\section{Enthalpy of formation from the atomisation energy}

\subsection{Definitions and conventions}

Let M be a gaseous molecule with $n_i$ atoms of element $i$, and let $A_i$ be the free gaseous atom of that element. The symbol $H_T(X)$ denotes the molar enthalpy of species $X$ at temperature $T$ and standard pressure. Gases are taken as ideal. For element $i$ in its reference state, $h_T(i)$ denotes the enthalpy per mole of \emph{atoms}. If the reference state is a diatomic gas, $h_T(i)$ is therefore half the molar enthalpy of that gas. The reference phase of each element is the same at all temperatures considered.

All enthalpies refer to one common energy scale. The enthalpy of formation of M is defined by
\begin{equation}
\Delta_{\mathrm f}H_T(\mathrm M)=H_T(\mathrm M)-\sum_i n_i\,h_T(i).
\label{eq:def}
\end{equation}
For a free atom the same definition reads
\begin{equation}
\Delta_{\mathrm f}H_T(A_i)=H_T(A_i)-h_T(i).
\label{eq:defatom}
\end{equation}
A shift of the energy zero by $b_i$ per mole of atoms $i$ adds $\sum_i n_ib_i$ to $H_T(\mathrm M)$ and $b_i$ to both $H_T(A_i)$ and $h_T(i)$. It cancels in both definitions, so the enthalpies of formation do not depend on the choice of zero.

Three energies per particle enter the derivation:
\begin{itemize}
\item $\varepsilon_{\mathrm e}(\mathrm M)$, the energy at the minimum of the Born--Oppenheimer surface of M, with nuclear repulsion included;
\item $\varepsilon_0(\mathrm M)$, the energy of the lowest rovibrational level of M;
\item $\varepsilon_0(A_i)$, the energy of the lowest fine-structure level of the atom.
\end{itemize}
With the Avogadro constant $N_{\mathrm A}$, the molar zero-point energy and the two total atomisation energies are
\begin{equation}
\begin{aligned}
\mathrm{ZPE}&=N_{\mathrm A}\left[\varepsilon_0(\mathrm M)-\varepsilon_{\mathrm e}(\mathrm M)\right],\\
\mathrm{TAE}_{\mathrm e}&=N_{\mathrm A}\Big[\sum_i n_i\varepsilon_0(A_i)-\varepsilon_{\mathrm e}(\mathrm M)\Big],\\
\mathrm{TAE}_0&=N_{\mathrm A}\Big[\sum_i n_i\varepsilon_0(A_i)-\varepsilon_0(\mathrm M)\Big].
\end{aligned}
\label{eq:energies}
\end{equation}
Subtracting the third line from the second leaves $N_{\mathrm A}[\varepsilon_0(\mathrm M)-\varepsilon_{\mathrm e}(\mathrm M)]$, which is the first line. Hence
\begin{equation}
\mathrm{TAE}_0=\mathrm{TAE}_{\mathrm e}-\mathrm{ZPE}.
\label{eq:tae}
\end{equation}
The sign follows from the position of the lowest level: it lies above the minimum of the surface, so less energy is needed to reach the separated atoms.

The definition of $\mathrm{TAE}_{\mathrm e}$ fixes the treatment of atomic fine structure. Suppose that an electronic-structure calculation gives an atomisation energy $\mathrm{TAE}_{\mathrm{av}}$ with atomic energies $\bar\varepsilon(A_i)$ averaged over fine-structure levels. Replacing $\bar\varepsilon(A_i)$ by $\varepsilon_0(A_i)$ then gives
\begin{equation}
\mathrm{TAE}_{\mathrm e}=\mathrm{TAE}_{\mathrm{av}}-N_{\mathrm A}\sum_i n_i\left[\bar\varepsilon(A_i)-\varepsilon_0(A_i)\right].
\end{equation}

\subsection{Enthalpy of an ideal gas and its limit at 0 K}

The next step connects the energies in \eqref{eq:energies} with enthalpies. Consider $N$ independent particles of mass $m$ in a volume $V$, described by Boltzmann statistics. Their canonical partition function is
\begin{equation}
Z=\frac{1}{N!}\left(q_{\mathrm{tr}}\,q_{\mathrm{int}}\,e^{-\varepsilon_0/k_{\mathrm B}T}\right)^N .
\end{equation}
The translational factor follows from the Gaussian momentum integral,
\begin{equation}
q_{\mathrm{tr}}=\frac{V}{h^3}\int_0^\infty 4\pi p^2e^{-p^2/2mk_{\mathrm B}T}\,dp
=V\left(\frac{2\pi mk_{\mathrm B}T}{h^2}\right)^{3/2}.
\end{equation}
The internal factor is a sum over levels with degeneracies $g_k$ and excitation energies $\eta_k$ counted from the lowest level,
\begin{equation}
q_{\mathrm{int}}=\sum_{k\ge0}g_k e^{-\eta_k/k_{\mathrm B}T},\qquad
\eta_0=0,\qquad \eta_k\ge\eta_1>0\quad(k\ge1).
\end{equation}

The internal energy is $U=k_{\mathrm B}T^2(\partial\ln Z/\partial T)_V$. The factor $e^{-\varepsilon_0/k_{\mathrm B}T}$ contributes $\varepsilon_0$ per particle, and $q_{\mathrm{tr}}\propto T^{3/2}$ contributes $\tfrac32k_{\mathrm B}T$. The factor $q_{\mathrm{int}}$ contributes the mean excitation energy
\begin{equation}
\langle\eta\rangle_T=\frac{\sum_k g_k\eta_k e^{-\eta_k/k_{\mathrm B}T}}{\sum_k g_k e^{-\eta_k/k_{\mathrm B}T}} .
\end{equation}
For one mole the ideal-gas law adds $pV=RT$, so that
\begin{equation}
H_T=N_{\mathrm A}\varepsilon_0+\tfrac52RT+N_{\mathrm A}\langle\eta\rangle_T .
\label{eq:HT}
\end{equation}

For a gas, $H_0$ denotes the limit of this ideal-gas function as $T\to0$. To find it, let $T_*$ be a temperature at which the numerator of $\langle\eta\rangle$ converges. For $T<T_*$ the inequality $\eta_k\ge\eta_1$ gives
\begin{equation}
\sum_k g_k\eta_k e^{-\eta_k/k_{\mathrm B}T}\le
\exp\!\left[-\frac{\eta_1}{k_{\mathrm B}}\left(\frac1T-\frac1{T_*}\right)\right]
\sum_k g_k\eta_k e^{-\eta_k/k_{\mathrm B}T_*}.
\end{equation}
The right-hand side vanishes as $T\to0$, while the denominator of $\langle\eta\rangle_T$ is at least $g_0$. Thus $\langle\eta\rangle_T\to0$, and
\begin{equation}
H_0=N_{\mathrm A}\varepsilon_0 .
\label{eq:H0}
\end{equation}
This holds for M and for each gaseous atom.

\subsection{Enthalpy of formation at 0 K}

Set $T=0$ in \eqref{eq:def}, then subtract and add the enthalpies of the free atoms:
\begin{equation}
\Delta_{\mathrm f}H_0(\mathrm M)=
\Big[H_0(\mathrm M)-\sum_i n_iH_0(A_i)\Big]
+\sum_i n_i\left[H_0(A_i)-h_0(i)\right].
\end{equation}
By \eqref{eq:H0} and the third line of \eqref{eq:energies}, the first bracket is $-\mathrm{TAE}_0$. By \eqref{eq:defatom}, each bracket in the sum is $\Delta_{\mathrm f}H_0(A_i)$. With \eqref{eq:tae} the result is
\begin{equation}
\Delta_{\mathrm f}H_0(\mathrm M)=\sum_i n_i\,\Delta_{\mathrm f}H_0(A_i)-\mathrm{TAE}_{\mathrm e}+\mathrm{ZPE}.
\label{eq:zero}
\end{equation}
The enthalpy of a condensed element at 0 K is contained in $h_0(i)$ and hence in the atomic value. It needs no separate term.

\subsection{Enthalpy of formation at a finite temperature}

Subtract \eqref{eq:def} at 0 K from the same definition at $T$:
\begin{equation}
\Delta_{\mathrm f}H_T(\mathrm M)=\Delta_{\mathrm f}H_0(\mathrm M)
+\left[H_T-H_0\right](\mathrm M)-\sum_i n_i\left[h_T-h_0\right](i).
\label{eq:temp}
\end{equation}
The subtracted increments belong to the elements in their reference states, because these states define the zero of formation at each temperature.

The increments of the free atoms do not appear. A path through the atoms at temperature $T$ confirms this. The enthalpy of atomisation at $T$ is
\begin{equation}
\sum_i n_iH_T(A_i)-H_T(\mathrm M)=\mathrm{TAE}_0+\sum_i n_i[H_T-H_0](A_i)-[H_T-H_0](\mathrm M),
\end{equation}
and the atomic enthalpy of formation at $T$ is
\begin{equation}
\Delta_{\mathrm f}H_T(A_i)=\Delta_{\mathrm f}H_0(A_i)+[H_T-H_0](A_i)-[h_T-h_0](i).
\end{equation}
Multiplying the second relation by $n_i$, summing over $i$ and subtracting the first cancels the atomic increments and returns \eqref{eq:temp}.

\subsection{Propagation of atomic errors}

Equation \eqref{eq:zero} is linear in the atomic values, with
\begin{equation}
\frac{\partial\,\Delta_{\mathrm f}H_T(\mathrm M)}{\partial\,\Delta_{\mathrm f}H_0(A_i)}=n_i ,
\end{equation}
where the thermal increments are held fixed. An error $\delta_i$ in the atomic value therefore shifts the molecular value by $n_i\delta_i$, at 0 K and at $T$ alike.

For standard uncertainties the correlation between the $n_i$ contributions matters. Let $n$ contributions have equal standard uncertainty $u$ and pair correlation $\rho$. Their sum has $n$ variances and $n(n-1)$ covariances, so its variance is
\begin{equation}
nu^2+n(n-1)\rho u^2=nu^2\left[1+(n-1)\rho\right].
\label{eq:corr}
\end{equation}
One atomic value used $n$ times carries one and the same error, which means $\rho=1$. The variance is then $n^2u^2$ and the standard uncertainty is $nu$. Independent errors, with $\rho=0$, would give $\sqrt n\,u$.

Let the errors of different elements, of $\mathrm{TAE}_{\mathrm e}$ and of the ZPE be mutually uncorrelated, and let the thermal increments be fixed. The combined standard uncertainty is then
\begin{equation}
u_{\mathrm c}=\Big[\sum_i n_i^2u_i^2+u^2(\mathrm{TAE}_{\mathrm e})+u^2(\mathrm{ZPE})\Big]^{1/2}.
\label{eq:u}
\end{equation}

\subsection{Thermal increments from partition functions}

A harmonic mode of wavenumber $\tilde\nu$ has levels $v\,hc\tilde\nu$ above its lowest level, with $v=0,1,2,\dots$. With $x=hc\tilde\nu/k_{\mathrm B}T$, the geometric series gives $q=(1-e^{-x})^{-1}$. The molar excitation energy is
\begin{equation}
\theta_T(\tilde\nu)=-N_{\mathrm A}hc\tilde\nu\,\frac{d\ln q}{dx}
=\frac{N_{\mathrm A}hc\tilde\nu}{e^{x}-1}.
\label{eq:theta}
\end{equation}

Let M be a nonlinear rigid rotor with harmonic vibrations and no thermal electronic excitation, and let its rotation be classical at $T$. Each of the three angular-momentum integrals contributes a factor $T^{1/2}$, so $q_{\mathrm{rot}}\propto T^{3/2}$ and the rotational energy is $\tfrac32RT$. Equation \eqref{eq:HT} then gives
\begin{equation}
[H_T-H_0](\mathrm M)=4RT+\sum_r\theta_T(\tilde\nu_r),\qquad
\mathrm{ZPE}=\tfrac12N_{\mathrm A}hc\sum_r\tilde\nu_r ,
\label{eq:M}
\end{equation}
where $r$ runs over all vibrational modes.

Let a crystalline element have fixed volume and three harmonic modes of equal wavenumber $\tilde\nu_{\mathrm s}$ per atom. At constant pressure its $pV$ term cancels in the increment, and
\begin{equation}
[h_T-h_0](\mathrm{solid})=3\,\theta_T(\tilde\nu_{\mathrm s}).
\label{eq:solid}
\end{equation}

Let a gaseous element consist of rigid homonuclear diatomic molecules with rotational constant $B$, a totally symmetric electronic state and nuclei of spin $\tfrac12$. Exchange antisymmetry gives the nuclear-spin weights $w_J=1$ for even $J$ and $w_J=3$ for odd $J$. With nuclear-spin equilibrium and $y=hcB/k_{\mathrm B}T$, the increment per mole of atoms is
\begin{equation}
[h_T-h_0](\mathrm{gas})=\frac12\left[\frac52RT+RT\,
\frac{\sum_J w_J(2J+1)\,yJ(J+1)\,e^{-yJ(J+1)}}{\sum_J w_J(2J+1)\,e^{-yJ(J+1)}}\right].
\label{eq:diatomic}
\end{equation}
The leading factor $\tfrac12$ converts from moles of molecules to moles of atoms.

\subsection{Illustration: a benzene-type carbon precursor gas}

Consider a model process gas for carbon deposition with the composition C$_6$H$_6$ and the six-membered carbon ring of benzene. Here $n_{\mathrm C}=n_{\mathrm H}=6$. Carbon has the crystalline reference state of \eqref{eq:solid}, and hydrogen has the diatomic one of \eqref{eq:diatomic}. The temperature is $T=298.15$ K. All energies, wavenumbers and uncertainties below are assumed model parameters, so the results belong to the model.

The assumed atomic enthalpies of formation at 0 K are $710$ kJ mol$^{-1}$ for carbon and $215$ kJ mol$^{-1}$ for hydrogen. The assumed atomisation energy is $\mathrm{TAE}_{\mathrm e}=5700$ kJ mol$^{-1}$. The twelve atoms give $3\times12-6=5\times6$ vibrational modes, which are placed in five groups of six with the assumed wavenumbers in the first column:
\begin{center}
\begin{tabular}{ccc}
\hline
$\tilde\nu$ / cm$^{-1}$ & ZPE of group / kJ mol$^{-1}$ & $6\,\theta_T$ / kJ mol$^{-1}$\\
\hline
3100 & 111.25 & 0.0001\\
1400 & 50.24 & 0.1171\\
1100 & 39.48 & 0.3928\\
900 & 32.30 & 0.8506\\
600 & 21.53 & 2.5198\\
\hline
\end{tabular}
\end{center}
The second column sums to $\mathrm{ZPE}=254.80$ kJ mol$^{-1}$. Equation \eqref{eq:tae} gives $\mathrm{TAE}_0=5445.20$ kJ mol$^{-1}$. From \eqref{eq:zero},
\begin{equation}
\begin{aligned}
\Delta_{\mathrm f}H_0(\mathrm M)&=\left(6\times 710+6\times 215-5445.20\right)\ \mathrm{kJ\,mol^{-1}}\\
&=104.80\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}

The third column and the term $4RT$ give $[H_T-H_0](\mathrm M)=13.80$ kJ mol$^{-1}$. For the solid, an assumed $\tilde\nu_{\mathrm s}=650$ cm$^{-1}$ gives an increment of $1.059$ kJ mol$^{-1}$ per mole of carbon atoms. For the diatomic gas, an assumed $B=60$ cm$^{-1}$ gives $4.226$ kJ mol$^{-1}$ per mole of hydrogen atoms. Equation \eqref{eq:temp} becomes
\begin{equation}
\begin{aligned}
\Delta_{\mathrm f}H_T(\mathrm M)&=\big(104.80+13.80\\
&\qquad-6\times 1.059-6\times 4.226\big)\ \mathrm{kJ\,mol^{-1}}\\
&=86.89\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}
The value at $T$ lies $17.91$ kJ mol$^{-1}$ below the value at 0 K, because the increments of the elements together exceed that of the molecule.

Does the enthalpy of formation keep falling as the temperature rises? The figure shows $\Delta_{\mathrm f}H_T(\mathrm M)$ of the model against $T$, with the atomic enthalpies of formation at 0 K, $\mathrm{TAE}_{\mathrm e}$, all wavenumbers and $B$ held at the assumed values above. The curve falls well below the 0 K value, passes through a minimum and then rises, because beyond the minimum the increment of the molecule grows faster with $T$ than those of the elements together.

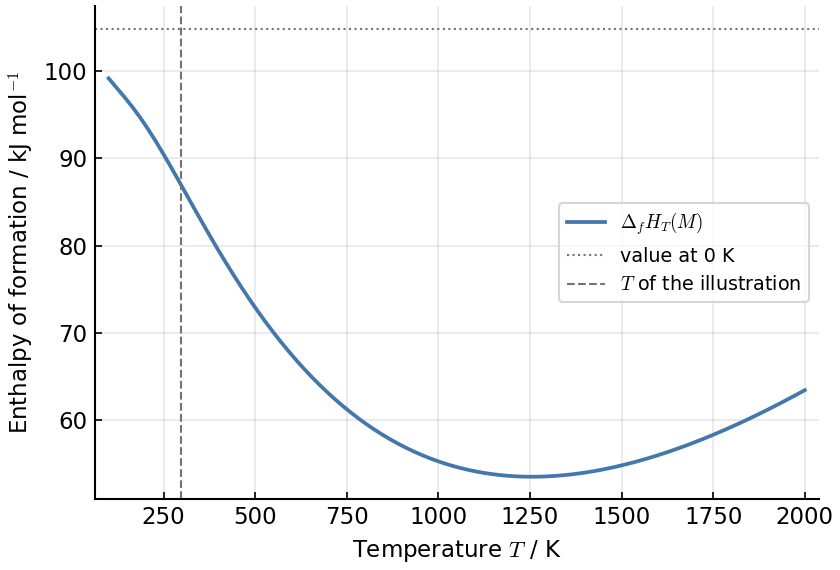

For the uncertainty, assume standard uncertainties of $0.5$ kJ mol$^{-1}$ for the carbon atom, $0.01$ kJ mol$^{-1}$ for the hydrogen atom, $1.0$ kJ mol$^{-1}$ for $\mathrm{TAE}_{\mathrm e}$ and $0.3$ kJ mol$^{-1}$ for the ZPE. The carbon value enters six times with one common error and contributes
\begin{equation}
6\,u_{\mathrm C}=3.00\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
Treating the six uses as independent would give $\sqrt6\,u_{\mathrm C}=1.22$ kJ mol$^{-1}$, too small by the factor $\sqrt6$. Equation \eqref{eq:u} yields $u_{\mathrm c}=3.18$ kJ mol$^{-1}$, and the carbon atom supplies $89$\% of the variance. The model results, with their standard uncertainties, are
\begin{equation}
\begin{aligned}
\Delta_{\mathrm f}H_0(\mathrm M)&=(104.8\pm 3.2)\ \mathrm{kJ\,mol^{-1}},\\
\Delta_{\mathrm f}H_T(\mathrm M)&=(86.9\pm 3.2)\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}